Question

How does an ALD coating front move when a closed chamber runs out of precursor?

I fill a chamber with TiCl₄, close the valves and let the gas soak into a wafer covered with deep capacitor holes. The law I know for the saturated depth is x² = 2Bt, but it takes the pressure above the wafer to be constant. In my case the holes have so much wall area that the whole fill is just enough to coat them to some depth X. Does the front follow the square-root law and then stop abruptly at X? If not, what replaces that law, and how long must the soak last?

Answer

The front falls behind the square-root law and approaches X exponentially, without reaching it in a finite time. For a diffusion-limited front, with no uptake outside the pores and no storage of gas inside them,

B t = −X² ln(1 − x/X) − X x.

Here B is the constant of the undepleted law x² = 2Bt, evaluated at the initial pressure. The result follows from two molecule balances, one at the front and one for the chamber.

1. Premises and notation

(a) Geometry. There are N identical straight pores of cross-section A, perimeter P and depth L, closed at the bottom. The coordinate z runs from the mouth, z = 0, into the pore. The layer formed in one dose does not change A or P. For a circular hole of diameter d, A/P = d/4.

(b) Chamber. The chamber is closed, has free volume V and temperature T, and is well mixed. The precursor in it is an ideal gas of number density n(t) and partial pressure p = n k_B T, where k_B is Boltzmann's constant. The fill is complete at t = 0, with density n₀ and pressure p₀. At that moment the pores contain no precursor and their walls are fresh.

(c) Transport. The precursor density c(z,t) in a pore is uniform over the cross-section and equals n(t) at the mouth. It obeys Fick's law with a constant diffusion coefficient D, so the number of molecules passing depth z per unit time is −A D ∂c/∂z. For a long circular hole in which molecules collide with the wall and not with each other, and leave the wall diffusely, D is the Knudsen coefficient

D = d v/3, with v = √(8 k_B T/(π m)),

where v is the mean speed of molecules of mass m.

(d) Self-limiting uptake. The pore wall binds q precursor molecules per unit area, irreversibly, and then binds no more. The precursor does not decompose, and reaction products neither block sites nor affect transport. No surface other than the pore walls consumes precursor.

(e) Diffusion limit. Fresh wall consumes the precursor at once. There is therefore a sharp front at a depth x(t). The wall is saturated for z < x and fresh for z > x, and c = 0 at the front and beyond it.

(f) No storage. The molecules in flight inside the pores are left out of the molecule balances. A length dz of pore holds at most A n₀ dz molecules as gas and binds P q dz on its wall, so this is the limit of a small ratio

ε = A n₀/(P q).

Sections 2 to 8 use all six premises and hold while x < L. Section 9 derives the terms that (e) and (f) remove.

2. The current to the front

Behind the front the wall is saturated and takes up nothing. Conservation of molecules in a slice of the pore, combined with Fick's law, gives

∂c/∂t = D ∂²c/∂z² for 0 < z < x. (1)

The left side is the rate at which gas accumulates in the slice, and premise (f) sets it to zero. Then ∂²c/∂z² = 0, so c is linear in z. The boundary values are c = n at the mouth and c = 0 at the front, which gives

c = n (1 − z/x).

The current along one pore is then the same at every depth behind the front:

J = −A D ∂c/∂z = A D n/x. (2)

It falls as the path x grows, and it also falls as the chamber density n drops.

3. The balance at the front

To advance by dx, the front must saturate a wall area P dx, which takes P q dx molecules. In a time dt the pore delivers J dt molecules. Equating the two and using (2),

P q dx/dt = A D n/x.

Multiply by x/(P q) and collect the constants:

x dx/dt = B n/n₀, with B = A D n₀/(P q) = ε D. (3)

B has the dimension of a diffusion coefficient. For circular holes, B = d D n₀/(4q).

The left side of (3) is the time derivative of x²/2. Define the exposure at the mouth, Φ(t), as the integral of n over time from 0 to t. With x = 0 at t = 0, equation (3) integrates to

x² = 2 (B/n₀) Φ. (4)

If the chamber density is held at n₀, then Φ = n₀t and (4) becomes x² = 2Bt. This is the undepleted law, and it identifies the B of equation (3) with the B in the question. In a closed chamber, n has to be found from a second balance.

4. The balance for the chamber

The fill contains V n₀ molecules. By (d) and (f), each of them is at any later time either in the chamber gas or bound to a pore wall. The saturated wall area is N P x, so

V n₀ = V n + N P q x.

Define X as the depth at which the walls would hold the entire fill:

X = V n₀/(N P q). (5)

Dividing the balance by V n₀ gives

n/n₀ = p/p₀ = 1 − x/X. (6)

The precursor pressure thus falls linearly with the coated depth. Equation (5) is a count of molecules and contains no transport coefficient: D sets how fast the front moves, but it does not enter X.

5. The equation of motion and its solution

Insert (6) into (3):

x dx/dt = B (1 − x/X). (7)

The speed dx/dt diverges at x = 0, but its reciprocal is regular there. It is therefore convenient to treat t as a function of x. For 0 ≤ x < X,

B dt/dx = x/(1 − x/X) = X x/(X − x).

Write the x in the numerator as X − (X − x). The fraction then splits into two terms:

B dt/dx = X²/(X − x) − X.

Integrate from the start, where x = 0 and t = 0. The first term gives −X² ln(X − x) + X² ln X, which is −X² ln(1 − x/X). The second gives −X x. Hence

B t = −X² ln(1 − x/X) − X x. (8)

This is the law of front motion under a finite static dose.

To remove the parameters, introduce

u = x/X, τ = t/t₀, t₀ = X²/B.

Equations (7) and (8) become

u du/dτ = 1 − u,

τ = −ln(1 − u) − u. (9)

All chambers and pore arrays that satisfy the premises thus follow one curve in the variables u and τ. On 0 < u < 1 the slope dτ/du = u/(1 − u) is positive. Also τ = 0 at u = 0, and τ grows without bound as u tends to 1. Each time t > 0 therefore corresponds to a single depth between 0 and X, and no finite time corresponds to x = X.

Equation (9) can be solved for the depth. Let w = 1 − u. By (6), w is both the fraction of X still uncoated and the fraction of the fill still in the gas. Equation (9) reads τ = −ln w − 1 + w, and exponentiating gives

w exp(−w) = exp(−1 − τ). (10)

The Lambert function W(y) is defined by W exp(W) = y. Changing the sign of both sides of (10) shows that −w is a value of W at y = −exp(−1 − τ). Since −w lies between −1 and 0, it belongs to the principal branch W₀, the one with W ≥ −1. Therefore

x = X [1 + W₀(−exp(−1 − t/t₀))]. (11)

At t = 0 the argument is −1/e, where W₀ = −1, so (11) gives x = 0 as required.

6. Early times

For u < 1 the logarithm has the series −ln(1 − u) = u + u²/2 + u³/3 + …. Its first term cancels the −u in (9), leaving

τ = u²/2 + u³/3 + u⁴/4 + ….

In the original variables,

2Bt = x² [1 + (2/3)(x/X) + (1/2)(x/X)² + …]. (12)

For x/X → 0 the bracket tends to 1 and the undepleted law returns. Every further term in the bracket is positive, so x < √(2Bt) at all t > 0. The front lags from the beginning.

To find the lag as a function of time, put σ = √(2τ) = √(2Bt)/X and try u = σ + aσ² + bσ³ + … in the series σ² = u² + (2/3)u³ + (1/2)u⁴ + …. The terms in σ³ require 2a + 2/3 = 0, so a = −1/3. The terms in σ⁴ require a² + 2b + 2a + 1/2 = 0, so b = 1/36. Thus

x = √(2Bt) [1 − σ/3 + σ²/36 − …].

To first order, the relative shortfall in depth is one third of the ratio of the undepleted depth to X.

The undepleted law would reach X at t = X²/(2B) = t₀/2. At that moment (11) gives x/X = 0.698, and the chamber still holds a fraction 0.302 of its fill.

7. Late times

Rewrite (10) as

w = exp(−1 − τ) exp(w).

Because 0 < w ≤ 1, the last factor lies between 1 and e, so

exp(−1 − τ) < w ≤ exp(−τ).

The upper bound shows that w tends to zero. The factor exp(w) then tends to 1, and the lower bound becomes the asymptote:

X − x ≈ (X/e) exp(−t/t₀), p ≈ (p₀/e) exp(−t/t₀) for t ≫ t₀. (13)

The remaining depth and the remaining pressure decay exponentially with the same time constant t₀.

The plot below shows the depth x/X from (11) against t/t₀, a curve that is the same for every chamber and pore array, together with the asymptote (13) and a square-root law that stops abruptly at X. The front starts along the square-root law but falls steadily behind, and it has reached only x/X = 0.698 at t₀/2, when that law arrives at X. It then approaches the asymptote from below and creeps toward X without reaching it.

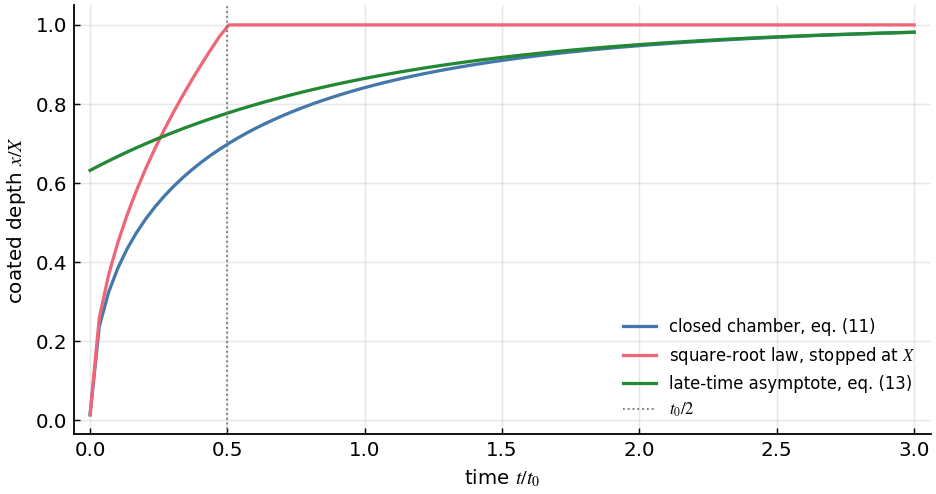

The meaning of t₀ follows from (3) and (5). Their ratio is X/B = V/(N A D), so

t₀ = X²/B = V X/(N A D) = V/G, with G = N A D/X. (14)

By (2), the chamber loses N A D n/x molecules per unit time. Once x is close to X, this is G n, so G is the conductance of N parallel tubes of length X. The chamber then obeys V dn/dt = −G n: a fixed volume empties through a fixed conductance into an absorbing front. That equation has the decay time V/G found in (13).

Three consequences follow.

First, the soak time needed to come within a fraction w of the final depth is, from (9),

t = t₀ [ln(1/w) − 1 + w]. (15)

For small w, each further reduction of w by a factor of ten costs a time t₀ ln 10.

Second, the exposure is bounded. Setting x = X in (4) gives Φ = n₀X²/(2B) = n₀t₀/2 for an unlimited soak. The whole static dose gives the same exposure as a time t₀/2 at the constant pressure p₀.

Third, at fixed V, T and pore array, both X and B are proportional to p₀, so t₀ is proportional to p₀ as well. A larger fill coats deeper and has a longer time constant. If instead the number of molecules V n₀ is fixed, X is fixed and (14) makes t₀ proportional to V. The same amount of precursor in a smaller chamber coats to the same depth in a shorter time.

8. Reaching the bottom of the pore

The derivation of (8) did not require X to be smaller than L. It holds for any X until the front meets the bottom.

If X < L, the wall between X and L stays fresh however long the soak lasts. If X = L, the front approaches the bottom exponentially. If X > L, it arrives at a finite time t_L, found by putting x = L in (8). With r = L/X, which is the fraction of the fill that the side walls consume,

t_L = [L²/(2B)] F(r),

F(r) = 2 [−ln(1 − r) − r]/r² = 1 + (2/3) r + (1/2) r² + …. (16)

The first factor in t_L is the undepleted coating time, and F is the factor by which depletion lengthens it. F rises from 1 at r = 0 and diverges as r tends to 1. By (5) and the ideal gas law, the condition X > L for a finite coating time is

p₀ > p_min = N P q L k_B T/V. (17)

9. The terms removed by premises (e) and (f)

Gas storage. Keep the sharp front, but retain the time derivative in (1). The balance at the front is now P q dx/dt = −A D ∂c/∂z, with the gradient taken at z = x. Define

M = ∫ z c dz, taken from z = 0 to x.

The moving upper limit contributes nothing to dM/dt, because c = 0 there. Using (1) and integrating by parts,

dM/dt = D ∫ z (∂²c/∂z²) dz = D x (∂c/∂z at the front) + D n.

By the front balance, the first term on the right equals −(P q/A) x dx/dt. Multiply by A/(P q) = ε/n₀ and integrate over time:

x²/2 + ε M/n₀ = (B/n₀) Φ.

This replaces (4). Counting the gas in the pores, the chamber balance (6) becomes

n/n₀ = 1 − [x + (ε/n₀) ∫ c dz]/X.

By the maximum principle for the diffusion equation, c lies between 0 and the largest density at the mouth, which is n₀. Hence M ≤ n₀x²/2 and ∫ c dz ≤ n₀x. Storage therefore adds at most a fraction ε to x²/2 in the first balance, and at most a fraction ε to x in the second.

Finite reaction rate. Now keep (f), but replace (e) by first-order Langmuir uptake. Let θ(z,t) be the saturated fraction of the wall. Molecules strike the wall at the rate c v/4 per unit area and stick with probability β(1 − θ), where β is the sticking probability on fresh wall. Then

∂θ/∂t = κ c (1 − θ), with κ = β v/(4q).

Let ψ(z,t) be κ times the time integral of c at depth z. The rate equation integrates to θ = 1 − exp(−ψ). The balance for a slice of pore is A D ∂²c/∂z² = P q ∂θ/∂t. Integrating it over time, and writing primes for derivatives in z, gives

λ² ψ″ = 1 − exp(−ψ), with λ² = A D/(P q κ).

For Knudsen flow in a circular hole this length is λ = d/√(3β). Where ψ is small the equation reduces to λ²ψ″ = ψ, so the coverage ahead of the front decays over the length λ.

Take the bottom to lie many λ beyond the front, so that the pore can be treated as infinitely deep, with ψ and ψ′ vanishing far inside. Multiplying by ψ′ and integrating over z gives

(λ²/2) ψ′² = ψ − 1 + exp(−ψ) = ψ − θ.

Define the coated depth as x = ∫ θ dz over the whole pore. The uptake per pore is then P q x, so (6) is unchanged. Since θ = λ²ψ″, this depth equals −λ²ψ′ at the mouth. Denote the values at the mouth by ψ₀ = κΦ and θ₀. Using λ²κ = B/n₀,

x² = 2λ² (ψ₀ − θ₀) = 2 (B/n₀) Φ − 2λ² θ₀. (18)

This differs from (4) by less than 2λ². Differentiating (18) in time, with dψ₀/dt = κ n and dθ₀/dt = κ n (1 − θ₀), and inserting (6), gives

x dx/dt = B θ₀ (1 − x/X).

This is (7) with the extra factor θ₀. Equation (18) implies ψ₀ ≥ x²/(2λ²), so 1 − θ₀ ≤ exp(−x²/(2λ²)). The equation of motion (7) is thus recovered for x ≫ λ, which is the quantitative meaning of a diffusion-limited front.

10. A TiCl₄ fill over a wafer of capacitor holes

Take a wafer of diameter 300 mm, covered with circular holes on a square grid of pitch 100 nm. The holes have diameter d = 50 nm and depth L = 5000 nm. The chamber has V = 5000 cm³ and T = 600 K, and it is filled to p₀ = 20 Pa with TiCl₄ of molecular mass 189.7 amu. For the wall, assume a capacity q = 3 molecules per nm² and a sticking probability β = 0.1. These two values are assumed parameters of a model surface, so the results below are the model's.

Dividing the wafer area by the square of the pitch gives N = 7.07 × 10¹² holes. The fill has n₀ = 2.41 × 10¹⁵ cm⁻³ and contains 1.21 × 10¹⁹ molecules. The mean speed is v = 259 m/s, and the Knudsen coefficient is D = 0.0431 cm²/s. Equations (3), (5) and (14) then give

B = 4.34 × 10⁷ nm²/s,

X = 3624 nm,

t₀ = 0.303 s.

Since X < L, this fill cannot coat the holes to the bottom. It suffices for a fraction 0.725 of their depth.

The storage ratio is ε = 1.01 × 10⁻⁵. The reaction length is λ = 91.3 nm, so the correction in (18) is less than 0.0013 times X² to the figures shown, and the bottom lies 15 reaction lengths beyond X.

In the table, the pressure comes from (6) and the time from (8). The last column is the time x²/(2B) that the undepleted law assigns to the same depth.

x/X | x (nm) | p (Pa) | t (s) | undepleted t (s)
0.25 | 906 | 15 | 0.0114 | 0.00946
0.5 | 1812 | 10 | 0.0585 | 0.0378
0.75 | 2718 | 5 | 0.193 | 0.0851
0.9 | 3262 | 2 | 0.425 | 0.123
0.99 | 3588 | 0.200 | 1.09 | 0.148

A soak ended at t₀/2 = 0.151 s, when the square-root law would put the front at X, leaves it at 2531 nm. Reaching x/X = 0.99 takes 1.09 s, which is 7.38 times the undepleted estimate.

To reach the bottom, (17) requires a fill above p_min = 27.6 Pa. Doubling the fill to 40 Pa doubles both B and X and gives r = 0.690. The undepleted coating time at that pressure is 0.144 s and the depletion factor in (16) is F = 2.02, so the front reaches the bottom of the holes after 0.291 s.